**Conventions.** Fields vary as $e^{-i\omega t}$ and $k=\omega/c$. Vacuum fills the space above a flat, non-magnetic half-space with a local, isotropic permittivity $\varepsilon$, $\operatorname{Im}\varepsilon>0$. A point dipole sits at height $z$. An in-plane wavenumber $q$ has the normal component $k_z=\sqrt{k^2-q^2}$ in vacuum and $k_z'=\sqrt{\varepsilon k^2-q^2}$ in the medium, both roots with non-negative imaginary part. The reflection coefficients are

$$r_p=\frac{\varepsilon k_z-k_z'}{\varepsilon k_z+k_z'},\qquad r_s=\frac{k_z-k_z'}{k_z+k_z'},$$

where $r_p$ is a ratio of magnetic amplitudes and $r_s$ a ratio of electric amplitudes. Coupling is weak, and the field and the medium start in their ground state. Then the decay rate $\Gamma$, which counts emission and absorption in the medium together, obeys $\Gamma/\Gamma_0=P/P_0$, with $P$ the power given up by a classical dipole and the index 0 denoting free space.

## Problem 1: From the reflected field to the rate

Derive the Chance–Prock–Silbey integrals for a dipole perpendicular and parallel to the surface.

**Solution.** A dipole amplitude $p$ gives up the power $P=\frac{\omega}{2}\operatorname{Im}(p^*E)$, where $E$ is the field component along the dipole. In free space $P_0=\omega k^3|p|^2/(12\pi\varepsilon_0)$. The reflected field therefore adds

$$\frac{\Gamma}{\Gamma_0}=1+\frac{6\pi\varepsilon_0}{k^3|p|^2}\operatorname{Im}(p^*E_{\rm ref}).$$

Away from the source, the dipole field is $\frac{1}{4\pi\varepsilon_0}(k^2+\nabla\nabla\cdot)\,\mathbf p\,e^{ikR}/R$. The Weyl expansion, with $\rho$ the in-plane and $\zeta$ the vertical separation, is

$$\frac{e^{ikR}}{R}=i\int_0^\infty\frac{q\,dq}{k_z}J_0(q\rho)\,e^{ik_z|\zeta|}.$$

*Perpendicular dipole.* The operator $k^2+\partial_\zeta^2$ gives $k^2-k_z^2=q^2$. The wave is p-polarised, and its normal electric component is reflected with the factor $r_p$. The path down and back gives $e^{2ik_zz}$.

*Parallel dipole.* For azimuth $\varphi$ between $\mathbf q$ and the dipole, the s-part carries $k^2\sin^2\varphi$ and the p-part $k_z^2\cos^2\varphi$. Their averages are $k^2/2$ and $k_z^2/2$. The tangential electric component is reflected with $r_s$ in the first part and $-r_p$ in the second.

With $s=q/k$,

$$\frac{\Gamma_\perp}{\Gamma_0}=1+\frac32\operatorname{Re}\int_0^\infty\frac{s^3\,ds}{\sqrt{1-s^2}}\,r_p\,e^{2ikz\sqrt{1-s^2}},$$

$$\frac{\Gamma_\parallel}{\Gamma_0}=1+\frac34\operatorname{Re}\int_0^\infty\frac{s\,ds}{\sqrt{1-s^2}}\left[r_s-(1-s^2)r_p\right]e^{2ikz\sqrt{1-s^2}}.$$

*Check.* A perfect mirror has $r_p=1$ and $r_s=-1$. At $z\to0$ the waves with $s<1$ give $\Gamma_\perp/\Gamma_0=2$ and $\Gamma_\parallel/\Gamma_0=0$, as the image dipole requires. The waves with $s>1$ add nothing, because their integrands are imaginary.

## Problem 2: Separating the evanescent waves

Write both rates as a propagating part plus an integral over evanescent waves.

**Solution.** For $s<1$ set $u=\sqrt{1-s^2}$, so $s\,ds=-u\,du$. For $s>1$ set $\sqrt{1-s^2}=iw$, so $s^2=1+w^2$ and $s\,ds/\sqrt{1-s^2}=-i\,dw$. Since $\operatorname{Re}(-ir)=\operatorname{Im}r$,

$$\frac{\Gamma_\perp}{\Gamma_0}=A_\perp+\frac32\int_0^\infty(1+w^2)\operatorname{Im}r_p\,e^{-2kzw}dw,$$

$$\frac{\Gamma_\parallel}{\Gamma_0}=A_\parallel+\frac34\int_0^\infty\left(\operatorname{Im}r_s+w^2\operatorname{Im}r_p\right)e^{-2kzw}dw,$$

with the propagating parts

$$A_\perp=1+\frac32\operatorname{Re}\int_0^1(1-u^2)\,r_p\,e^{2ikzu}du,\qquad A_\parallel=1+\frac34\operatorname{Re}\int_0^1(r_s-u^2r_p)\,e^{2ikzu}du.$$

In the evanescent range, with $v=\sqrt{w^2+1-\varepsilon}$ and $\operatorname{Re}v>0$,

$$r_p=\frac{\varepsilon w-v}{\varepsilon w+v},\qquad r_s=\frac{w-v}{w+v}.$$

## Problem 3: The near-field law of the half-space

Find the leading term of both rates for $z\to0$ at fixed $\varepsilon$, and state the condition on $z$.

**Solution.** First, the reflection coefficients are bounded. A zero of the denominator of $r_p$ would need $w^2=-1/(\varepsilon+1)$ or $u^2=1/(\varepsilon+1)$. Both are impossible for real $w$ and $u$, because $\operatorname{Im}\varepsilon>0$. The denominator of $r_s$ cannot vanish either, since $\operatorname{Re}v>0$ in the evanescent range and $\operatorname{Im}k_z'>0$ in the propagating range. For $w\to\infty$, $v/w\to1$ and

$$r_p\to\beta\equiv\frac{\varepsilon-1}{\varepsilon+1},\qquad r_s\to0.$$

Hence $A_\perp$ and $A_\parallel$ stay bounded. The terms without the factor $w^2$ grow at most as $\int_0^\infty e^{-2kzw}dw=1/(2kz)$. The terms with $w^2$ remain. Put $t=2kzw$:

$$\int_0^\infty w^2\operatorname{Im}r_p\,e^{-2kzw}dw=\frac{1}{(2kz)^3}\int_0^\infty t^2e^{-t}\operatorname{Im}r_p\,dt .$$

At fixed $t>0$, $2kzv=\sqrt{t^2+4k^2z^2(1-\varepsilon)}\to t$, so $r_p\to\beta$. Dominated convergence allows the limit under the integral, and $\int_0^\infty t^2e^{-t}dt=2$. Therefore

$$\boxed{\frac{\Gamma_\perp}{\Gamma_0}\simeq\frac{3}{8(kz)^3}\operatorname{Im}\frac{\varepsilon-1}{\varepsilon+1},\qquad\frac{\Gamma_\parallel}{\Gamma_0}\simeq\frac{3}{16(kz)^3}\operatorname{Im}\frac{\varepsilon-1}{\varepsilon+1}}$$

The weight $t^2e^{-t}$ peaks at $t=2$. Replacing the root by $t$ there requires $kz\sqrt{|\varepsilon-1|}\ll1$, in addition to $kz\ll1$. At finite $z$ the dropped terms must also be small beside $\operatorname{Im}\beta/(kz)^3$.

## Problem 4: A thin absorbing sheet

Replace the half-space by a free-standing sheet of thickness $d$ and permittivity $\varepsilon$. Treat its response quasi-statically and find the leading rate for $d\ll z$.

**Solution.** Let the sheet fill $-d<\zeta<0$. With the common in-plane factor $e^{iqx}$ removed, the potentials are

- above: $e^{q\zeta}-r\,e^{-q\zeta}$,
- inside: $Ae^{q\zeta}+Be^{-q\zeta}$,
- below: $Ce^{q\zeta}$.

The minus sign makes $r$ the ratio of normal electric components, as for $r_p$. Continuity of the potential and of $\varepsilon\,\partial_\zeta\phi$ at the lower face gives $B=A\beta X$ with $X=e^{-2qd}$. At the upper face,

$$\frac{1+r}{1-r}=\varepsilon\,\frac{1-\beta X}{1+\beta X}\quad\Rightarrow\quad r=\frac{\beta(1-X)}{1-\beta^2X}.$$

To first order in $d$, with $1-\beta^2=4\varepsilon/(\varepsilon+1)^2$,

$$r\simeq\frac{2qd\,\beta}{1-\beta^2}=\frac{qd}{2}\left(\varepsilon-\frac1\varepsilon\right).$$

This step needs $qd\ll1$ and, from the denominator, $qd\,|\varepsilon-1|^2/(2|\varepsilon|)\ll1$, with $q$ of order $1/z$. Insert $q=kw$ into the $w^2$ term of Problem 2 and use $\int_0^\infty w^3e^{-2kzw}dw=6/(2kz)^4$:

$$\boxed{\frac{\Gamma_\perp^{\rm sheet}}{\Gamma_0}\simeq\frac{9}{32}\,\frac{kd}{(kz)^4}\operatorname{Im}\left(\varepsilon-\frac1\varepsilon\right)}$$

The parallel dipole again gets half, because its $w^2$ term has the prefactor $\frac34$ in place of $\frac32$. Doubling $z$ divides the half-space rate by 8 and the sheet rate by 16.

## Problem 5: A CO stretch vibration above a metal line

A CO stretch vibration above a metal wiring line is modelled by an upright point dipole of assumed wavenumber 2000 $\mathrm{cm^{-1}}$ and assumed transition dipole $\mu$ of 0.1 debye. The line is treated as a half-space with the Drude permittivity

$$\varepsilon=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},$$

with assumed $\hbar\omega_p$ of 8 eV and assumed $\hbar\gamma$ of 0.05 eV.

(a) Find $\operatorname{Im}\beta$. (b) Find the decay rate at 1 nm. (c) Test the law against the full integral of Problem 2. (d) Compare with a thin sheet.

**Solution.**

**(a)** Inserting the Drude permittivity,

$$\beta=\frac{\omega_p^2}{\omega_p^2-2\omega^2-2i\gamma\omega},\qquad\operatorname{Im}\beta=\frac{2\gamma\omega\,\omega_p^2}{(\omega_p^2-2\omega^2)^2+4\gamma^2\omega^2}.$$

The photon energy is 0.248 eV. The permittivity has real part −999 and imaginary part 202, and $\operatorname{Im}\beta$ is 3.89 × 10⁻⁴.

**(b)** At 1 nm, $kz$ is 0.00126 and $kz\sqrt{|\varepsilon-1|}$ is 0.0401. The law gives $\Gamma_\perp/\Gamma_0$ = 7.35 × 10⁴. With $\mu$ the magnitude of the transition matrix element, the free-space rate is

$$\Gamma_0=\frac{\omega^3\mu^2}{3\pi\varepsilon_0\hbar c^3},$$

which is 25.1 $\mathrm{s^{-1}}$. In the product the factors $k^3$ cancel:

$$\Gamma_\perp=\frac{\mu^2}{8\pi\varepsilon_0\hbar z^3}\operatorname{Im}\beta .$$

The model decay rate is 1.84 × 10⁶ $\mathrm{s^{-1}}$, a lifetime of 542 ns. A parallel dipole of the same $\mu$ would decay at half this rate.

**(c)** Numerical integration of the full perpendicular expression, propagating part included, gives:

| $z$ (nm) | $\Gamma_\perp/\Gamma_0$, law | $\Gamma_\perp/\Gamma_0$, full integral | excess of integral over law (%) |
|---|---|---|---|
| 1 | 7.35 × 10⁴ | 7.35 × 10⁴ | 0.00730 |
| 3 | 2720 | 2730 | 0.162 |
| 10 | 73.5 | 76.9 | 4.65 |

The excess falls as the dipole approaches the metal, in line with the limit of Problem 3.

Replacing $r_p$ by $\beta$ under the integral is the step of Problem 3 that gives the law; the figure tests it by showing $\operatorname{Im}r_p$ against $w$ for the Drude metal at 2000 $\mathrm{cm^{-1}}$. The vertical lines mark $w=1/(kz)$, where the weight $w^2e^{-2kzw}$ peaks, for $z$ of 1 nm and 10 nm. The curve settles on $\operatorname{Im}\beta$ at large $w$ and rises above it at small $w$, and the peak for the larger distance lies nearer to this rise.

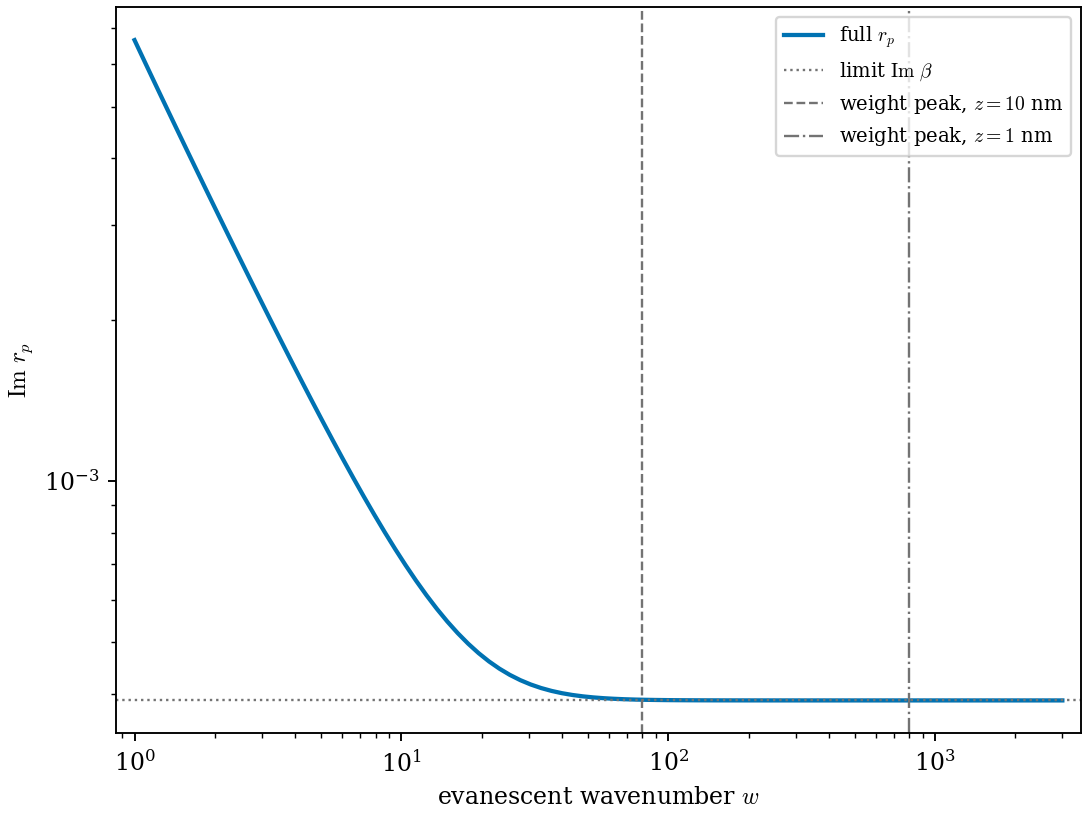

**(d)** Replace the line by a free-standing sheet of assumed thickness 0.3 nm and assumed permittivity with real part 3 and imaginary part 0.5, at a distance of 30 nm. The $z^{-4}$ law gives a sheet contribution to $\Gamma_\perp/\Gamma_0$ of 29.1. The $w^2$ integral with the unexpanded $r$ of Problem 4 gives 27.6.

For a sheet of the Drude metal with the same $d$ and $z$, the quantity $(d/z)|\varepsilon-1|^2/(2|\varepsilon|)$ is 5.11. It exceeds 1, so the condition of Problem 4 is violated and the $z^{-4}$ law may not be used for that metal sheet.